# The intensity column and the square-root-of-three bound on a Stokes polarimeter

I am working on the analyser arm of an ellipsometer for films on wafers. Light leaving the sample passes a retarder of 131.8° set to four azimuths in turn, then a fixed horizontal linear analyser, then a detector that responds to total power. I want the lowest possible condition number of the matrix that turns the Stokes vector into readings.

## Conventions

The Stokes vector is $(S_0,\mathbf S)$ with $\mathbf S=(S_1,S_2,S_3)$. Every component is ideal and lossless apart from the analyser's selection of one polarisation, and the detector gain is 1. Reading $i$ is

$$I_i=\tfrac12\left(S_0+\mathbf s_i\cdot\mathbf S\right),\qquad |\mathbf s_i|=1,\quad i=1,\dots,N .$$

I call $A$ the $N\times4$ matrix with rows $(1,\mathbf s_i^T)$. The common factor $\tfrac12$ scales all singular values alike and drops out of their ratio. With $G=A^TA$, the 2-norm condition number for recovering all four Stokes parameters is

$$\kappa(A)=\sqrt{\lambda_{\max}(G)/\lambda_{\min}(G)},$$

and I set $\kappa=\infty$ when $\lambda_{\min}=0$.

## First attempt (wrong)

**This attempt is wrong, and so is its result.** I keep it to locate the fault.

The first column of $A$ holds nothing but ones, so I argued that it carries no design freedom and dropped it. That left the $N\times3$ matrix $B$ with rows $\mathbf s_i^T$, and I wrote

$$\kappa(A)=\kappa(B).\qquad\text{(wrong)}$$

From there I went on with

$$G_B=B^TB=\sum_i\mathbf s_i\mathbf s_i^T,\qquad \operatorname{tr}G_B=\sum_i|\mathbf s_i|^2=N .$$

The largest eigenvalue of $G_B$ is at least the mean $N/3$, and the smallest is at most $N/3$. Hence $\kappa(B)\ge1$, with equality when $G_B=(N/3)\,\mathbb 1$. My conclusion was:

> Wrong result: the best condition number is 1, and the one requirement is $\sum_i\mathbf s_i\mathbf s_i^T=(N/3)\,\mathbb 1$.

## The symptom

I tried the criterion on three analyser states: horizontal linear, diagonal linear and circular, with $\mathbf s_i$ along the three coordinate axes. Then $G_B=\mathbb 1$ and $N/3=1$, so the criterion calls this set perfect.

But three readings cannot fix four unknowns. Two physical Stokes vectors show the failure:

$$(1,0,0,0)\quad\text{and}\quad\left(\tfrac32,-\tfrac12,-\tfrac12,-\tfrac12\right).$$

The first is unpolarised. The second has $|\mathbf S|=\sqrt3/2<\tfrac32$, so it is a permitted, partially polarised state. The first gives $I_i=\tfrac12$ in every channel. The second gives $\tfrac12(\tfrac32-\tfrac12)=\tfrac12$ in every channel as well. No processing of the readings can separate them, so the true condition number is infinite where my criterion says 1.

## The faulty line

The fault is $\kappa(A)=\kappa(B)$. A column of constants is still a column: it multiplies $S_0$, which is unknown and has to come from the same readings. The full matrix is

$$G=\begin{pmatrix}N&\mathbf b^T\\ \mathbf b&G_B\end{pmatrix},\qquad \mathbf b=\sum_i\mathbf s_i .$$

Dropping the column discards the entry $N$ and the coupling $\mathbf b$. The matrix $B$ answers another question, namely how well $\mathbf S$ is recovered when $S_0$ is already known.

The direction of the error follows too. Vectors of the form $(0,\mathbf v)$ give $G$ the same Rayleigh quotients as $\mathbf v$ gives $G_B$. Therefore $\lambda_{\max}(G)\ge\lambda_{\max}(G_B)$ and $\lambda_{\min}(G)\le\lambda_{\min}(G_B)$, so $\kappa(A)\ge\kappa(B)$. The slip never overstates the condition number.

## Mended derivation

**Upper end of the spectrum.** The Rayleigh quotient of $G$ for $\mathbf e_0=(1,0,0,0)$ is $N$. Hence $\lambda_{\max}(G)\ge N$.

**Lower end.** The three unit vectors along the polarisation axes have Rayleigh quotients that sum to $\operatorname{tr}G_B=N$. At least one of them is no larger than $N/3$. Hence $\lambda_{\min}(G)\le N/3$.

**Bound.** Together,

$$\boxed{\kappa(A)\ge\sqrt{\frac{N}{N/3}}=\sqrt3}$$

If $\lambda_{\min}=0$, the bound holds because $\kappa=\infty$.

**Equality.** The ratio can equal 3 only if both inequalities are equalities.

- If $\lambda_{\max}=N$, then $\mathbf e_0$ attains the maximum of the Rayleigh quotient and is an eigenvector. Since $G\mathbf e_0=(N,\mathbf b)$, this requires $\mathbf b=0$.
- If $\lambda_{\min}=N/3$, every eigenvalue of $G_B$ is at least $N/3$. Their sum is $N$, so all three equal $N/3$ and $G_B=(N/3)\,\mathbb 1$.

Conversely, these two conditions give $G=\operatorname{diag}(N,N/3,N/3,N/3)$ and $\kappa=\sqrt3$. So equality holds exactly when

$$\sum_i\mathbf s_i=0\quad\text{and}\quad\sum_i\mathbf s_i\mathbf s_i^T=\frac N3\,\mathbb 1 .$$

My wrong attempt had the second condition and missed the first.

**Four states.** For $N=4$ the matrix $A$ is square, and $A^TA=D$ with $D=\operatorname{diag}(4,\tfrac43,\tfrac43,\tfrac43)$ implies $AD^{-1}A^T=\mathbb 1$. Its off-diagonal elements read $\tfrac14+\tfrac34\,\mathbf s_i\cdot\mathbf s_j=0$, so $\mathbf s_i\cdot\mathbf s_j=-\tfrac13$. The four states form a regular tetrahedron on the Poincaré sphere.

## Reaching the bound with the rotating retarder

Let $\theta$ be the fast-axis azimuth from horizontal and $\delta$ the retardance. For $\theta=0$ I take the retarder's Mueller matrix to act on $(S_2,S_3)$ as

$$\begin{pmatrix}\cos\delta&\sin\delta\\-\sin\delta&\cos\delta\end{pmatrix}.$$

Rotating it to $\theta$ and multiplying from the left by the analyser row $(1,1,0,0)$ gives

$$\mathbf s=\left(\cos^22\theta+\sin^22\theta\cos\delta,\;\sin2\theta\cos2\theta\,(1-\cos\delta),\;-\sin2\theta\sin\delta\right).$$

I choose azimuths $\pm\theta_1,\pm\theta_2$. The first component is even in $\theta$ and the other two are odd. The sums of $s_2$, $s_3$, $s_1s_2$ and $s_1s_3$ therefore vanish in pairs.

Put $k=1-\cos\delta$ and $u_j=\sin^22\theta_j$, so that $s_1=1-ku_j$. The remaining conditions are worked off in order.

1. $\sum s_1=0$ and $\sum s_1^2=\tfrac43$ require $s_1=\pm1/\sqrt3$ for the two pairs. Hence $ku_1=1-1/\sqrt3$ and $ku_2=1+1/\sqrt3$, which gives $k(u_1+u_2)=2$.
2. With $\sin^2\delta=k(2-k)$, the sum $\sum s_3^2=2(u_1+u_2)\sin^2\delta=4(2-k)$ must equal $\tfrac43$. Hence $k=\tfrac53$ and $\cos\delta=-\tfrac23$.
3. $\sum s_2s_3=0$ requires $u_1\cos2\theta_1+u_2\cos2\theta_2=0$. I take $\cos2\theta_1>0>\cos2\theta_2$, and what remains is $u_1^2(1-u_1)=u_2^2(1-u_2)$. For $u_1\ne u_2$ this is $u_1+u_2=(u_1+u_2)^2-u_1u_2$. Step 1 with $k=\tfrac53$ gives $u_1+u_2=\tfrac65$ and $u_1u_2=\tfrac6{25}$, and both sides equal $\tfrac65$.
4. $\sum s_2^2=\tfrac43$ follows from the trace, $4-\tfrac43-\tfrac43$.

The design therefore reaches $\sqrt3$ at

$$\delta=\arccos\left(-\tfrac23\right),\qquad \sin^22\theta_{1,2}=\tfrac35\left(1\mp\tfrac1{\sqrt3}\right).$$

In degrees, $\delta$ is 131.810°, and the azimuths are ±15.12° and ±51.69°. The retarder in my arm has this retardance rounded to one decimal.

## Size of the error in this arm

I keep those azimuths and insert the retardance of 131.8°. The three-column matrix gives $\kappa(B)=$ 1.00024. The four-column matrix gives $\kappa(A)=$ 1.73219, just above $\sqrt3=$ 1.73205 because of the rounding. The slip understates the condition number by a factor of 1.732, so the wrong value is 42.3% too low.

In terms of errors, the inequality

$$\frac{\|\delta S\|}{\|S\|}\le\kappa(A)\,\frac{\|\delta I\|}{\|I\|}$$

follows from $\|\delta S\|\le\|\delta I\|/\sigma_{\min}$ and $\|S\|\ge\|I\|/\sigma_{\max}$, with $\sigma$ the singular values of the matrix that produces the readings. For a relative intensity error of 0.5%, the wrong condition number promises a Stokes error of at most 0.500%. The correct limit is 0.866%.

How much of that limit is reached depends on the degree of polarisation $P=|\mathbf S|/S_0$. For the ideal tetrahedron, $\|A S\|^2=4S_0^2(1+P^2/3)$. The most harmful reading error is one that mimics a pure change of $\mathbf S$, for which $\|A\,\delta S\|^2=\tfrac43\|\delta S\|^2$. The largest amplification of relative error is then

$$\sqrt{\frac{3+P^2}{1+P^2}} .$$

It is $\sqrt3$ for unpolarised light and $\sqrt2$ for fully polarised light. Even in the latter case it exceeds the 1 of my first attempt.

## What the missing condition costs

The slip does further damage when it is used to choose between designs. Suppose $G_B=(N/3)\,\mathbb 1$ holds but the mean state $\mathbf m=\mathbf b/N$ has length $\mu>0$. With one polarisation axis along $\mathbf m$, $G/N$ splits into two eigenvalues $\tfrac13$ and the block

$$\begin{pmatrix}1&\mu\\ \mu&\tfrac13\end{pmatrix},\qquad \lambda_\pm=\tfrac23\pm\sqrt{\tfrac19+\mu^2}.$$

Since $\lambda_-\le\tfrac13\le\lambda_+$, these two set the condition number:

$$\kappa(A)^2=\frac{2+\sqrt{1+9\mu^2}}{2-\sqrt{1+9\mu^2}} .$$

At $\mu=0$ this returns 3. The three axis states have $\mu^2=\tfrac13$, where the denominator vanishes, in agreement with the symptom.

My arm offers a case in between. If I cross the analyser for the fourth reading, $\mathbf s_4$ becomes $-\mathbf s_4$. The product $\mathbf s_4\mathbf s_4^T$ does not change, so $\kappa(B)$ does not change either. For the ideal tetrahedron, though, the sum becomes $-2\mathbf s_4$. Then $\mu=\tfrac12$ and $\kappa(A)^2=(4+\sqrt{13})/(4-\sqrt{13})$.

The plot below shows both condition numbers against the length $\mu$ of the mean state, with $G_B=(N/3)\,\mathbb 1$ held fixed. The correct $\kappa(A)$ starts at the bound $\sqrt3$, reaches 4.39 for the ideal tetrahedron with its fourth reading crossed, and climbs ever more steeply towards the divergence at $\mu=1/\sqrt3$. The wrong $\kappa(B)$ stays at 1 throughout.

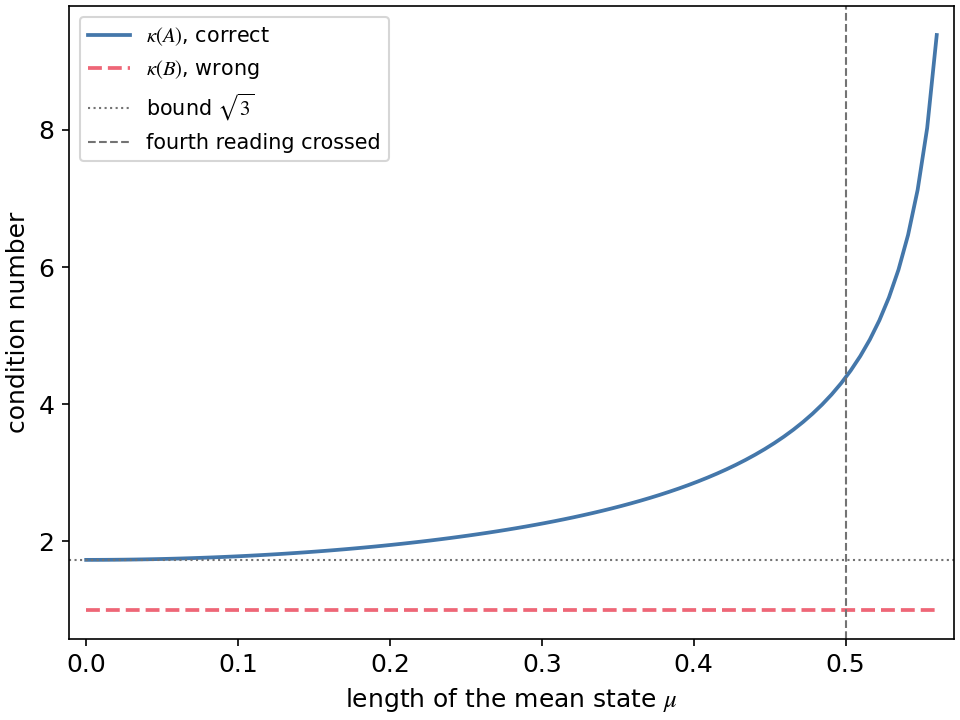

| Analyser states | $\kappa(B)$, wrong | $\kappa(A)$, correct |
|---|---|---|
| Four azimuths, fixed analyser | 1.000 | 1.732 |
| Same azimuths, analyser crossed for the fourth | 1.000 | 4.392 |
| Three coordinate axes | 1 | $\infty$ |

The first two rows use the retardance of 131.8°. The wrong column cannot tell the three designs apart. For the crossed reading, the same 0.5% intensity error has a Stokes error limit of 2.20%. The condition $\sum_i\mathbf s_i=0$, which entered through the intensity column, separates the first design from the other two.